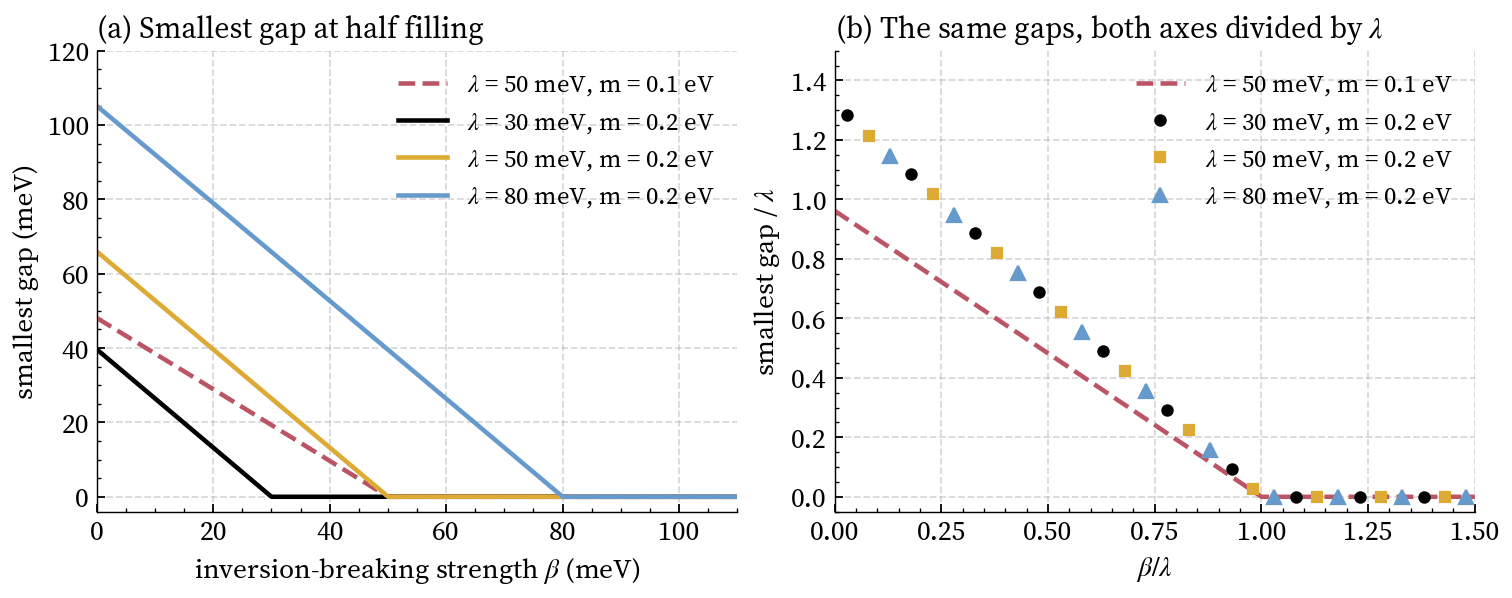

**Nilufar:** The mass parameter $m$ changes the contest between spin-orbit coupling $\lambda$ and inversion breaking $\beta$. In panel (a), compare the dashed line with the yellow one: same $\lambda$, but the dashed gap falls more slowly. With the smaller $m$, $\beta$ is less effective.

**Mateo:** Less effective per meV, yes. But I'd say $m$ weakens both contestants equally, so the contest itself is unchanged.

**Nilufar:** How would you tell?

**Mateo:** Follow those two lines down to where they reach zero. If $m$ weakened only $\beta$, the dashed line would get there later.

**Nilufar:** They land on the same $\beta$. So one common factor multiplies $\lambda-\beta$. What is it?

**Mateo:** The size of a ring. In this two-orbital model of a nonmagnetic crystal, the $s$ and $p_z$ bands would cross on a closed ring in the mirror plane if $\lambda$ and $\beta$ were zero. Both couplings grow as $\sin k_x$ along the $k_x$ axis, where the gap is smallest. If the ring cuts that axis at $k_0$, an angle equal to wave vector times lattice constant, then up to the closing

$$\text{gap}\approx 2(\lambda-\beta)\sin k_0 .$$

**Nilufar:** Then panel (b) measures the ring! At $\beta=0$ the height is $2\sin k_0$. Extending the markers to the left axis gives about 1.3, so $\sin k_0\approx0.65$ and $k_0\approx0.7$ rad.

**Mateo:** Taking the smaller angle, yes: $k_0$ passes $\pi/2$ only if $m$ exceeds the hopping energy, 0.8 eV here. Now do the dashed line.

**Nilufar:** Read its starting height, halve it, take the arcsine: close to half a radian. So halving $m$ shrinks the radius by a factor of about 0.7, not 0.5.

**Mateo:** Near $1/\sqrt2$. That fits bands that are nearly parabolic near the centre: $m$ is the energy to be made up before they cross, and it grows as $k_0^2$. So what starting height would you expect for $m=0.05$ eV?

**Nilufar:** Half the radius of the markers' ring, 0.35 rad. Twice its sine is about 0.7.